\appendix
\section{Kinetic energy discrimination: a wrong attribution to mass and its repair}

An energy barrier at the exit of a collision cell separates two ions to the extent that the gas has slowed them differently. The attempt in Section~\ref{sec:wrong} traces this difference to the masses of the ions, and it is wrong. For $^{56}\mathrm{Fe}^{+}$ and $^{40}\mathrm{Ar}^{16}\mathrm{O}^{+}$ in the model helium cell defined below, it misses both the sign and the size of the difference in exit energy.

\subsection{Model and notation}

Species A is the analyte $^{56}\mathrm{Fe}^{+}$, and species B is the interfering ion $^{40}\mathrm{Ar}^{16}\mathrm{O}^{+}$. The given atomic masses are $55.93494$~amu for $^{56}$Fe, $39.96238$~amu for $^{40}$Ar, $15.99491$~amu for $^{16}$O and $m=4.00260$~amu for helium. The mass of an ion is taken as the sum of its atomic masses less one electron mass, so that $M_A=55.9344$~amu and $M_B=55.9567$~amu. Species B is the heavier by $0.0224$~amu, or $0.0400$\,\%.

The results hold under five premises.
\begin{enumerate}
\item The gas is uniform, with number density $n_g$, and its atoms are at rest before they are struck. The ion mass $M$ exceeds $m$, and the motion is nonrelativistic.
\item Collisions are binary, elastic, mutually independent and isotropic in the centre-of-mass frame. The ions neither react nor dissociate.
\item Each species has a total cross-section $\sigma$ with helium that does not depend on energy.
\item Every ion enters with kinetic energy $E_0$ and covers the same path length $\ell$ in the gas, measured along its trajectory. No field does work on it along this path, and no ion is lost there.
\item The exit barrier passes ions whose kinetic energy exceeds $E_b$, with $0<E_b<E_0$, and holds back the rest.
\end{enumerate}

The assumed parameters are $n_g=2 \times 10^{20}~\mathrm{m^{-3}}$, $\ell=20$~cm, $E_0=20$~eV and $E_b=4$~eV, with assumed cross-sections $\sigma_A=0.30~\mathrm{nm^2}$ and $\sigma_B=0.50~\mathrm{nm^2}$. The energies and transmissions computed from them belong to this model, and the two cross-sections are not measured properties of the ions.

The symbol $\langle E\rangle_n$ denotes the mean energy after $n$ collisions. The symbol $\bar E$ denotes the mean exit energy, averaged over $n$ as well, and $\nu$ is the mean of $n$. The transmission $T$ is the fraction of a species that passes the barrier.

\subsection{The wrong attempt}\label{sec:wrong}

The attempt starts from two correct relations, which are derived in Section~\ref{sec:mend}. The first is the energy loss law
\begin{equation}\label{eq:law}
\langle E\rangle_n=E_0\left[\frac{M^2+m^2}{(M+m)^2}\right]^n=E_0(1-\kappa)^n,
\qquad \kappa=\frac{2Mm}{(M+m)^2},
\end{equation}
and the second is its average over the number of collisions,
\begin{equation}\label{eq:mean}
\bar E=E_0\,e^{-\kappa\nu}.
\end{equation}

The wrong argument runs as follows. Both ions cross the same gas over the same distance, so the number of collisions is a property of the cell. It can be evaluated once, for the analyte, and used for both:
\begin{equation}\label{eq:fault}
\nu_B=\nu_A=n_g\sigma_A\ell=12\qquad\text{(wrong)}.
\end{equation}
The one property of the ion left in Eq.~\eqref{eq:mean} is then its mass, which must be the source of the discrimination. The two loss coefficients differ by
\begin{equation}\label{eq:dk}
\kappa_A-\kappa_B=\frac{2m\,(M_B-M_A)(M_AM_B-m^2)}{(M_A+m)^2(M_B+m)^2}=4.31 \times 10^{-5},
\end{equation}
with $\kappa_A=0.12464$ and $\kappa_B=0.12460$. Equations~\eqref{eq:mean} and \eqref{eq:fault} give
\begin{equation}\label{eq:wrong}
\ln\frac{\bar E_B}{\bar E_A}=\nu_A(\kappa_A-\kappa_B)=5.18 \times 10^{-4}\qquad\text{(wrong)}.
\end{equation}
The mean exit energies come out as $\bar E_A=4.482$~eV and $\bar E_B=4.484$~eV. The wrong answer is therefore that $\mathrm{ArO}^{+}$ leaves the cell with $2.32$~meV more energy than $\mathrm{Fe}^{+}$, and that the barrier, if it favours either species, favours the interfering ion.

\subsection{The symptom}

Equation~\eqref{eq:wrong} does not contain $\sigma_B$, and it fails a limiting case for that reason. Let $\sigma_B$ tend to zero with everything else fixed. Ion B then meets no helium atom and, by the fourth premise, leaves with its full $20$~eV. Equation~\eqref{eq:wrong} still assigns it $4.48$~eV, so the ion would lose energy without colliding with anything.

The size of the result is a second warning. By Eq.~\eqref{eq:law}, one additional collision lowers the mean energy of B by $12.5$\,\%, whereas the entire effect in Eq.~\eqref{eq:wrong} is $0.0518$\,\%. An excess of $0.00415$ in the mean collision number of B would cancel that effect. By Eq.~\eqref{eq:mean}, $\bar E_B>\bar E_A$ holds if and only if the signed difference $\nu_B-\nu_A$ is less than this value.

The proposed mechanism also yields a gap far below the width of the energy distribution. The standard deviation of the exit energy of A, from Eq.~\eqref{eq:var} below, is $2.38$~eV, or $1000$ times the gap that was meant to explain the discrimination.

\subsection{The faulty line}

The fault is Eq.~\eqref{eq:fault}. The cell fixes the column density $n_g\ell$, but the number of collisions is the product of this column density and a cross-section, which belongs to the pair formed by the ion and the gas atom. The line should read
\begin{equation}\label{eq:nu}
\nu_A=n_g\sigma_A\ell,\qquad \nu_B=n_g\sigma_B\ell .
\end{equation}
Equation~\eqref{eq:law} displays the masses, while the cross-section enters through the exponent $n$. Giving both species the same exponent amounts to setting $\sigma_B=\sigma_A$, which removes the cross-sections from the comparison before it is made. Equation~\eqref{eq:dk} is correct, and Eq.~\eqref{eq:wrong} is the correct result for a different problem, that of two ions with equal cross-sections.

\subsection{The mended derivation}\label{sec:mend}

\paragraph{One collision.}
An ion of velocity $\mathbf v$ strikes an atom at rest. The centre of mass moves with velocity $M\mathbf v/(M+m)$, and the speed of the ion in that frame is $mv/(M+m)$. An elastic collision preserves this speed and turns its direction to a unit vector $\hat{\mathbf u}$ at an angle $\theta$ to $\mathbf v$. The laboratory velocity afterwards is
\begin{equation}
\mathbf v'=\frac{M\mathbf v+mv\,\hat{\mathbf u}}{M+m},
\end{equation}
and squaring gives the fraction of energy retained,
\begin{equation}\label{eq:r}
r=\frac{E'}{E}=\frac{M^2+m^2+2Mm\cos\theta}{(M+m)^2}=1-\kappa(1-\cos\theta).
\end{equation}
Isotropy makes $\cos\theta$ uniform on $[-1,1]$. Hence $r$ is uniform on $[a,1]$, where $a=1-2\kappa=(M-m)^2/(M+m)^2$, and its first two moments are
\begin{equation}\label{eq:mom}
\langle r\rangle=1-\kappa,\qquad \langle r^2\rangle=1-2\kappa+\tfrac43\kappa^2 .
\end{equation}

\paragraph{A fixed number of collisions.}
After $n$ collisions the energy is $E_0r_1r_2\cdots r_n$. The distribution of $r$ does not depend on energy, and the factors are independent, so the mean of the product is the product of the means. This gives $\langle E\rangle_n=E_0(1-\kappa)^n$, which is Eq.~\eqref{eq:law}.

\paragraph{The number of collisions.}
In gas at rest, the probability of a collision in a path element $ds$ is $n_g\sigma\,ds$. Since $\sigma$ is constant, this probability does not depend on the earlier collisions. The number $n$ therefore has the Poisson distribution
\begin{equation}\label{eq:poisson}
p_n=e^{-\nu}\frac{\nu^n}{n!},\qquad \nu=n_g\sigma\ell ,
\end{equation}
which establishes Eq.~\eqref{eq:nu}. The exponential series gives $\sum_n p_nz^n=e^{-\nu(1-z)}$. With $z=\langle r\rangle$ this yields Eq.~\eqref{eq:mean}. With $z=\langle r^2\rangle$ it yields the mean square energy, and subtracting $\bar E^2$ leaves the variance
\begin{equation}\label{eq:var}
(\delta E)^2=\bar E^2\left(e^{4\nu\kappa^2/3}-1\right).
\end{equation}

\paragraph{Two species.}
Applying Eq.~\eqref{eq:mean} to each ion with its own $\nu$ gives $\ln(\bar E_B/\bar E_A)=\kappa_A\nu_A-\kappa_B\nu_B$, or
\begin{equation}\label{eq:right}
\ln\frac{\bar E_B}{\bar E_A}=\nu_A(\kappa_A-\kappa_B)-\kappa_B\,n_g\ell\,(\sigma_B-\sigma_A).
\end{equation}
The first term is the mass term of the wrong attempt, and the second is the cross-section term that it dropped. For $\sigma_B\to0$ the right side becomes $\kappa_A\nu_A$, so that $\bar E_B=E_0$ and the limiting case is met. Species B has the lower mean energy when
\begin{equation}\label{eq:even}
\frac{\sigma_B}{\sigma_A}>\frac{\kappa_A}{\kappa_B}=1.000346.
\end{equation}
This threshold depends on the three masses and on none of the assumed parameters. A cross-section larger by more than $0.0346$\,\% outweighs the mass difference.

Giving each ion its own collision number turns Eq.~\eqref{eq:wrong} into Eq.~\eqref{eq:right}, and the figure shows the mean exit energy of B from both as a function of $\sigma_B$, with $\sigma_A=0.30~\mathrm{nm^2}$ and the masses, $n_g$, $\ell$ and $E_0$ held fixed. The wrong attempt stays at $4.48$~eV, indistinguishable from $\bar E_A$ on this scale, whereas the mended result starts from the full $20$~eV at $\sigma_B=0$ and falls exponentially, a straight line on the logarithmic axis. The two agree only at $\sigma_B=\sigma_A$, and at the assumed $\sigma_B=0.50~\mathrm{nm^2}$ the mended energy has dropped to $1.65$~eV, well below the barrier at $4$~eV.

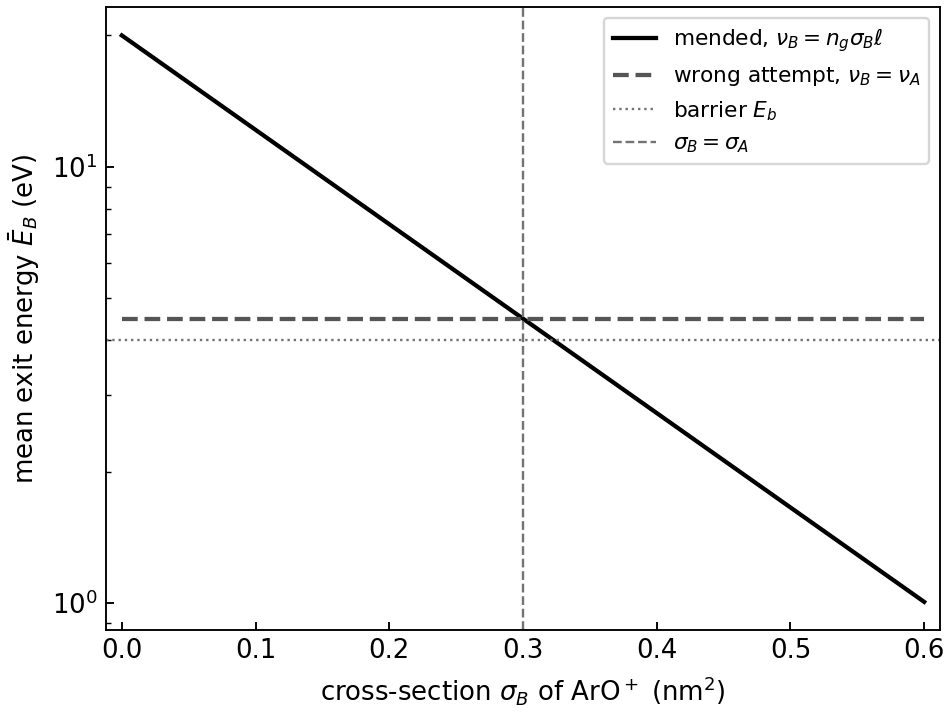

\paragraph{The barrier.}
Let $P_n$ be the probability that the energy exceeds $E_b$ after $n$ collisions. It depends on the masses and on $E_b/E_0$, but not on $\sigma$. The transmission is
\begin{equation}\label{eq:T}
T=\sum_{n=0}^{\infty}p_nP_n .
\end{equation}
Since $dp_n/d\nu=p_{n-1}-p_n$, with $p_{-1}=0$,
\begin{equation}\label{eq:mono}
\frac{dT}{d\nu}=-\sum_{n=0}^{\infty}p_n\,(P_n-P_{n+1}).
\end{equation}
No collision raises the energy, so $P_n\ge P_{n+1}$. Moreover $P_0=1$, while Markov's inequality gives $P_n\le(1-\kappa)^nE_0/E_b$, which tends to zero. At least one difference in Eq.~\eqref{eq:mono} is therefore positive, and $dT/d\nu<0$ for $\nu>0$. At equal masses, the species with more collisions on average is held back more strongly, at every barrier height between $0$ and $E_0$.

To evaluate $P_n$, set $x=-\ln r$, $w=-\ln a$ and $\Lambda=\ln(E_0/E_b)$. An ion passes when the sum of its $n$ values of $x$ is below $\Lambda$. Each $x$ has the density $e^{-x}/(1-a)$ on $[0,w]$, which can be written with the unit step function $H$ as
\begin{equation}
\rho(x)=\frac{e^{-x}H(x)-a\,e^{-(x-w)}H(x-w)}{1-a}.
\end{equation}
The convolution of $n$ unit exponentials is $x^{n-1}e^{-x}/(n-1)!$, and each use of the second term supplies a factor $-a$ and a shift by $w$. Expanding the $n$-fold convolution of $\rho$ binomially and integrating up to $\Lambda$ gives, for $n\ge1$,
\begin{equation}\label{eq:Pn}
P_n=\frac{1}{(1-a)^n}\sum_{k=0}^{n}\binom nk(-a)^k\,G_n(\Lambda-kw).
\end{equation}
Here $G_n(y)=0$ for $y\le0$, and for $y>0$
\begin{equation}
G_n(y)=\int_0^y\frac{x^{n-1}e^{-x}}{(n-1)!}\,dx=\frac{y^n}{n!}\,{}_1F_1(n;n+1;-y),
\end{equation}
where ${}_1F_1$ is Kummer's confluent hypergeometric function.

\subsection{The size of the error}

The table compares the two treatments of the model cell. Both columns use Eqs.~\eqref{eq:mean}, \eqref{eq:T} and \eqref{eq:Pn} with the given masses, and they differ in the value of $\nu_B$. The sum in Eq.~\eqref{eq:T} is stopped at $n=50$. Since $P_n\le1$, the omitted terms total at most the Poisson probability of $n>50$, which is $4.8 \times 10^{-9}$ for the larger collision number.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong attempt & Mended \\
\hline
$\nu_A$ & $12$ & $12$ \\
$\nu_B$ & $12$ & $20$ \\
$\bar E_A$ (eV) & $4.482$ & $4.482$ \\
$\bar E_B$ (eV) & $4.484$ & $1.655$ \\
$\bar E_A-\bar E_B$ (eV) & $-0.00232$ & $2.83$ \\
$T_A$ & $0.5048$ & $0.5048$ \\
$T_B$ & $0.5053$ & $0.0484$ \\
$T_A/T_B$ & $0.9991$ & $10.4$ \\
\hline
\end{tabular}
\end{center}

In Eq.~\eqref{eq:right} the dropped cross-section term has magnitude $0.997$, which is $1900$ times the mass term that was kept. The attempt overestimates the mean exit energy of $\mathrm{ArO}^{+}$ by a factor of $2.71$. Its energy gap has the wrong sign and is too small in magnitude by a factor of $1200$.

In the mended treatment the barrier at $4$~eV lies between the two mean energies. It passes $50.5$\,\% of the $\mathrm{Fe}^{+}$ and $4.84$\,\% of the $\mathrm{ArO}^{+}$, improving the ratio of analyte to interfering ion by a factor of $10.4$. The attempt predicts a slight worsening of that ratio and overestimates the transmitted $\mathrm{ArO}^{+}$ by a factor of $10.4$.

The two causes can be isolated by removing each in turn. Setting $M_B=M_A$ while keeping the two cross-sections moves $T_A/T_B$ from $10.44$ to $10.46$, a change of $0.21$\,\%. Setting $\sigma_B=\sigma_A$ while keeping the two masses reduces it to $0.9991$. The discrimination against $\mathrm{ArO}^{+}$ in this model thus comes from its larger cross-section, acting through the number of collisions in Eq.~\eqref{eq:law}.